# Weighing a reflection delay

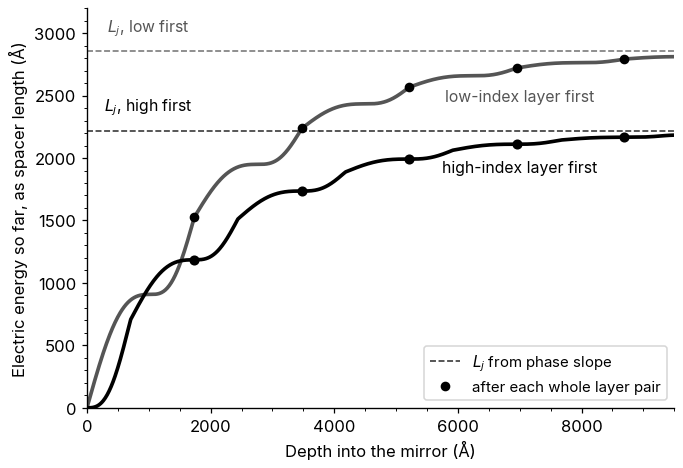

Two endless, lossless quarter-wave mirrors, built from the same two materials in opposite order, reflect light at their centre frequency. The curves add up the electric energy from the surface inward, expressed as the length of spacer that would hold as much in the same standing wave. The dashed lines come from a separate calculation: $L_j$ is the spacer length that would delay a reflected pulse as much as the mirror does, found from how the reflection phase changes with frequency.

## Exercise

1. Cover the dashed lines. Each layer pair stores a fixed fraction $q$ of what the previous pair stored. Use the first two dots on each curve to predict its final height, then uncover the lines.
2. Find the kinks where a curve suddenly becomes less steep. How does their position relative to the dots help explain the order of the two final heights?

## Solution

**1.** The first two dots on the grey curve read about 1530 and 2240 Å, so the second pair adds 710 Å and $q=710/1530=0.464$. The geometric series gives

$$\frac{1530}{1-0.464}\approx 2850\ \text{Å}.$$

Those on the black curve, 1190 and 1740 Å, give $q=550/1190=0.462$ and a sum of about 2210 Å. Misreading one dot by 20 Å shifts a sum by roughly 70 Å.

Each sum lands on its own dashed line: the slope of the phase measures stored energy. The two values of $q$ agree within reading error, as they should, since both equal $(1.5/2.2)^2$, the squared index ratio. Equal decay, then, does not mean equal delay.

**2.** A kink marks an electric-field maximum at a step from high to low index. The field is continuous there, so the energy density $\propto n^2E^2$ drops by the factor $q$. On the black curve the first drop comes inside the first pair, near 700 Å; on the grey curve it waits until the first dot, near 1740 Å. Before the drop, the density peaks at the spacer's own maximum on the black curve, and at $(1.5/1.6)^2=0.88$ of it on the grey (spacer index 1.6). The longer run outweighs the lower peak: the first pair stores $0.88\times1740\approx1530$ Å on the grey curve, but only $700+0.46\times1040\approx1180$ Å on the black.